# Equilibrium position of the plasma meniscus

**Student:** The extraction electrode is bolted in place, but the plasma boundary facing it is free. What fixes the distance between them?

**Lecturer:** Two conditions on one ion current. The plasma delivers a certain current density to its boundary, and the gap carries a certain current density by space charge. The gap length $d$ is the unknown that makes them equal.

These are the premises:

1. The geometry is planar. The sheath edge, which is the meniscus, lies at $x=0$, the plasma at $x<0$, and the extraction electrode at $x=d$. The electrode removes every arriving ion and emits nothing.
2. The ions are positive, singly charged and cold, with mass $M$. They are born at rest in the plasma and make no collisions.
3. The electrons in the plasma and at its edge are in Boltzmann equilibrium at temperature $T_e$.
4. The Debye length is taken as vanishingly small compared with the length over which the plasma accelerates its ions. On the scale of the Debye length, the field at the sheath edge is then zero.
5. In the extraction gap the electron charge is set to zero, and so is the ions' entry speed.
6. The radio-frequency drive enters through steady values of $T_e$ and of the density $n_s$ at the sheath edge. The voltage is constant too.

Let $\psi(x)$ be the potential drop measured from the sheath edge, positive towards the electrode, so $\psi(0)=0$ and $\psi(d)=V>0$. A prime means $d/dx$, and SI units are used. The Debye length at the sheath edge is

$$L=\sqrt{\frac{\varepsilon_0 kT_e}{n_s e^2}} .$$

## The current the plasma supplies

**Student:** You will now write the Bohm speed $u_B=\sqrt{kT_e/M}$. Why should ions reach the edge with that speed and no other?

**Lecturer:** Because the plasma side forbids a higher speed and the sheath side forbids a lower one. Start in the plasma, where the ion and electron densities share the value $n$. Newborn ions bring no momentum, so the ion momentum flux changes through the field alone:

$$\frac{d}{dx}\left(Mnu^2\right)=en\psi' .$$

Boltzmann electrons obey $n\propto e^{-e\psi/kT_e}$, hence $en\psi'=-kT_e\,n'$. The sum $Mnu^2+nkT_e$ is therefore constant. With density $n_0$ where $u=0$, and with $m=u/u_B$,

$$n=\frac{n_0}{1+m^2},\qquad nu=n_0u_B\,\frac{m}{1+m^2}.$$

Ionisation makes the flux $nu$ grow towards the edge. But

$$\frac{d}{dm}\,\frac{m}{1+m^2}=\frac{1-m^2}{(1+m^2)^2},$$

so the flux has its maximum at $m=1$. A flow that starts from rest and keeps gaining flux cannot pass $m=1$ while it stays neutral. Thus $u\le u_B$ at the edge.

**Student:** That is an upper bound. A slower flow would still satisfy it.

**Lecturer:** The sheath excludes the slower flow. Just beyond the edge, let the ions enter with speed $u$, and set $\chi=e\psi/kT_e$ and $\mu=Mu^2/kT_e$. Energy conservation gives an ion speed $u\sqrt{1+2\chi/\mu}$. Flux conservation then gives

$$\frac{n_i}{n_s}=\left(1+\frac{2\chi}{\mu}\right)^{-1/2},\qquad \frac{n_e}{n_s}=e^{-\chi}.$$

Poisson's equation is $\varepsilon_0\psi''=e(n_i-n_e)$. Multiply by $\psi'$ and integrate from the edge, where the field is zero:

$$\frac{\varepsilon_0}{2}\psi'^2=e\int_0^{\psi}(n_i-n_e)\,d\psi .$$

The left side cannot be negative. For small $\chi$ the difference of densities is

$$\frac{n_i-n_e}{n_s}=\left(1-\frac1\mu\right)\chi+O(\chi^2),$$

which is negative if $\mu<1$. So $\mu\ge1$, that is, $u\ge u_B$.

**Student:** And does the limiting case $\mu=1$ itself work? Your linear term vanishes there.

**Lecturer:** It works. For $\chi>0$ we have $e^{2\chi}>1+2\chi$, hence $(1+2\chi)^{-1/2}>e^{-\chi}$, and the net charge is positive. The two bounds meet at $u=u_B$, and the supplied current density is

$$j_B=en_s\sqrt{\frac{kT_e}{M}} .$$

## The current the gap carries

**Student:** Now the gap. I would like to see the Child–Langmuir factor of $4/9$ derived.

**Lecturer:** By premise 5 an ion that has fallen through $\psi$ moves at $\sqrt{2e\psi/M}$. In a steady state its current density $j$ is the same at every $x$, so the charge density is $j\sqrt{M/(2e\psi)}$. Poisson's equation becomes

$$\psi''=\kappa\psi^{-1/2},\qquad \kappa=\frac{j}{\varepsilon_0}\sqrt{\frac{M}{2e}} .$$

Multiply by $\psi'$ and integrate with $\psi=\psi'=0$ at $x=0$:

$$\tfrac12\psi'^2=2\kappa\psi^{1/2}.$$

The drop increases with $x$, so take the positive root, $\psi^{-1/4}\psi'=2\kappa^{1/2}$. A second integration gives

$$\tfrac43\psi^{3/4}=2\kappa^{1/2}x .$$

At $x=d$, squaring gives $V^{3/2}=\tfrac94\kappa d^2$. Inserting $\kappa$ and solving for $j$,

$$j_{CL}(d)=\frac{4\varepsilon_0}{9}\sqrt{\frac{2e}{M}}\;\frac{V^{3/2}}{d^2}.$$

The profile is $\psi=V(x/d)^{4/3}$.

## Equating the two

**Student:** So set $j_{CL}=j_B$ and solve for $d$.

**Lecturer:** The factor $M^{-1/2}$ stands on both sides and cancels:

$$d^2=\frac{4\sqrt2}{9}\,\frac{\varepsilon_0\,e^{1/2}V^{3/2}}{en_s(kT_e)^{1/2}}
=\frac{4\sqrt2}{9}\,L^2\left(\frac{eV}{kT_e}\right)^{3/2}.$$

The second form uses $\varepsilon_0/(en_s)=L^2e/(kT_e)$. With $\eta=eV/kT_e$ we have $(2\eta)^{3/2}=2\sqrt2\,\eta^{3/2}$, so the prefactor becomes $2/9$, and the positive root is

$$\boxed{\,d=\frac{\sqrt2}{3}\,L\,(2\eta)^{3/4},\qquad \eta=\frac{eV}{kT_e}\,}$$

At fixed $T_e$ this means $d\propto V^{3/4}n_s^{-1/2}$. Raising the voltage moves the meniscus back towards the source, and raising the density moves it towards the electrode.

**Student:** May I put the density from the middle of the plasma into $L$?

**Lecturer:** Not without changing the prefactor. At the edge $m=1$, so the plasma solution gives $n_s=n_0/2$. With $L_0$ defined by $n_0$, we have $L=L_0\sqrt2$, and the same gap reads $d=\tfrac23L_0(2\eta)^{3/4}$.

## Is the position stable?

**Student:** Equality gives a stationary position. If the meniscus is pushed away from it, does it return?

**Lecturer:** Let $d$ change slowly, with $V$, $n_s$ and $u_B$ fixed. As a further premise, the potential profile and the current at the electrode keep their steady forms for the instantaneous $d$. An edge receding at $\dot d$ sweeps up extra ions, so the charge entering per unit area and time is $en_s(u_B+\dot d)$. The charge stored in the gap per unit area follows from Gauss's law:

$$Q=\varepsilon_0\psi'(d)=\frac{4\varepsilon_0V}{3d}.$$

Charge conservation, $en_s(u_B+\dot d)-j_{CL}(d)=\dot Q$, then becomes

$$\left(en_s+\frac{4\varepsilon_0V}{3d^2}\right)\dot d=j_{CL}(d)-j_B .$$

The bracket is positive. If the gap is longer than the equilibrium value, $j_{CL}<j_B$ and it shrinks. If it is shorter, $j_{CL}>j_B$ and it grows. The equilibrium is stable.

## Two objections

**Student:** You had the ions arrive at $u_B$, and then started them from rest. That is inconsistent.

**Lecturer:** It is an approximation, and its cost can be calculated. Keep the entry speed $u_B$, but still leave the electrons out of the gap. Put $\xi=x/L$, $\chi=e\psi/kT_e$, and let $w=\sqrt{1+2\chi}$ be the ion speed in units of $u_B$. With $j=j_B$ the charge density is $en_s/w$, and Poisson's equation reads

$$\frac{d^2\chi}{d\xi^2}=\frac1w .$$

From $w^2=1+2\chi$ follows $d\chi=w\,dw$. The first integral, with zero field at the edge, is

$$\frac12\left(\frac{d\chi}{d\xi}\right)^2=\int_1^w dw'=w-1,
\qquad\text{so}\qquad d\xi=\frac{w\,dw}{\sqrt{2(w-1)}} .$$

Substitute $w=1+q^2$, which turns this into $d\xi=\sqrt2\,(1+q^2)\,dq$. Integrate from $q=0$ to the electrode, where $w=W=\sqrt{1+2\eta}$. The gap with moving ions is

$$d_u=\frac{\sqrt2}{3}\,L\,\sqrt{W-1}\,(W+2).$$

Since $2\eta=W^2-1$, dividing by the boxed result gives

$$\frac{d_u}{d}=\frac{W+2}{(W-1)^{1/4}(W+1)^{3/4}}=1+\frac{3}{2}\,W^{-1}+O(W^{-2}).$$

The ratio tends to 1 as $\eta$ grows, and the boxed formula is the leading term.

**Student:** My second objection concerns hydrogen. Suppose the plasma contains H⁺, H₂⁺ and H₃⁺ together. Which mass cancels then?

**Lecturer:** All three, if each species $i$ reaches the edge at its own Bohm speed. Take that as the premise for the mixture. The currents are $j_i=en_i\sqrt{kT_e/M_i}$, with $\sum_i n_i=n_s$. For ions starting from rest in the gap, the charge density is

$$\sum_i j_i\sqrt{\frac{M_i}{2e\psi}}=e\sqrt{\frac{kT_e}{2e\psi}}\sum_i n_i=en_s\sqrt{\frac{kT_e}{2e\psi}} .$$

No mass is left, and the expression is the one for a single species. Poisson's equation and its boundary conditions are unchanged, so $d$ is unchanged. The total current $\sum_i j_i$ does depend on the masses.

## Numbers for a hydrogen source

**Student:** Let us place the meniscus for a radio-frequency hydrogen plasma at 25000 V.

**Lecturer:** Take that voltage as the drop $V$ from the sheath edge to the electrode. For a model plasma, assume $kT_e$ = 5 eV and a sheath-edge density $n_s$ = 10¹⁷ m⁻³. The steps are:

- Debye length at the sheath edge: $L$ = 0.0526 mm.
- Voltage ratio: $2\eta$ = 10000, whose power $3/4$ is 1000.
- Gap: $d=(\sqrt2/3)\,L\,(2\eta)^{3/4}$ = 24.8 mm.

**Student:** And the two currents agree at that distance?

**Lecturer:** For a plasma of H⁺ alone, with the proton mass for $M$, the Bohm current density is 351 A/m². The Child–Langmuir expression at this $d$ gives 351 A/m².

The current density that the gap can carry is compared here with the one that the plasma supplies, as the gap length varies for H⁺ at fixed $V$ = 25000 V, $kT_e$ = 5 eV and $n_s$ = 10¹⁷ m⁻³. The falling Child–Langmuir curve meets the constant Bohm value at 24.8 mm. To the left of the crossing the gap carries more than the plasma supplies, so the meniscus recedes from the electrode; to the right it carries less, and the meniscus advances.

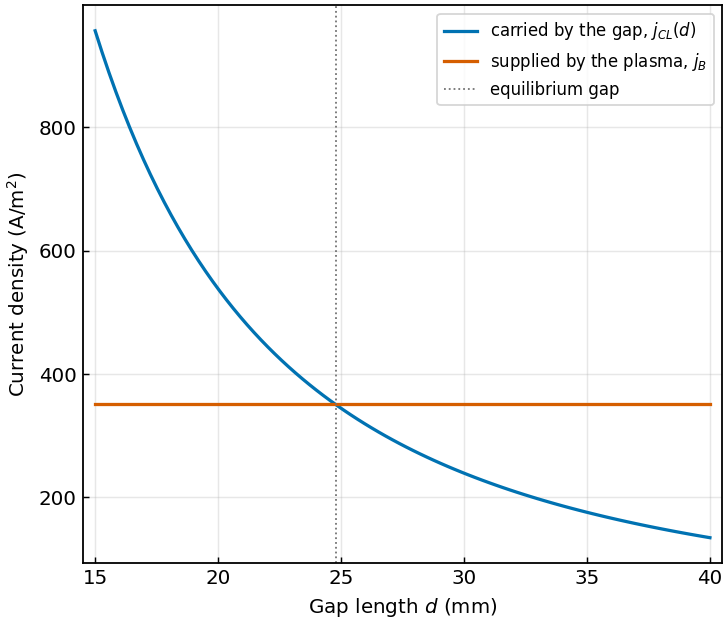

**Student:** What does the entry speed change here?

**Lecturer:** The formula for moving ions gives $d_u$ = 25.2 mm, which is longer by 1.5 percent. Under the stated premises, the meniscus of this model source stands 24.8 mm from the extraction electrode.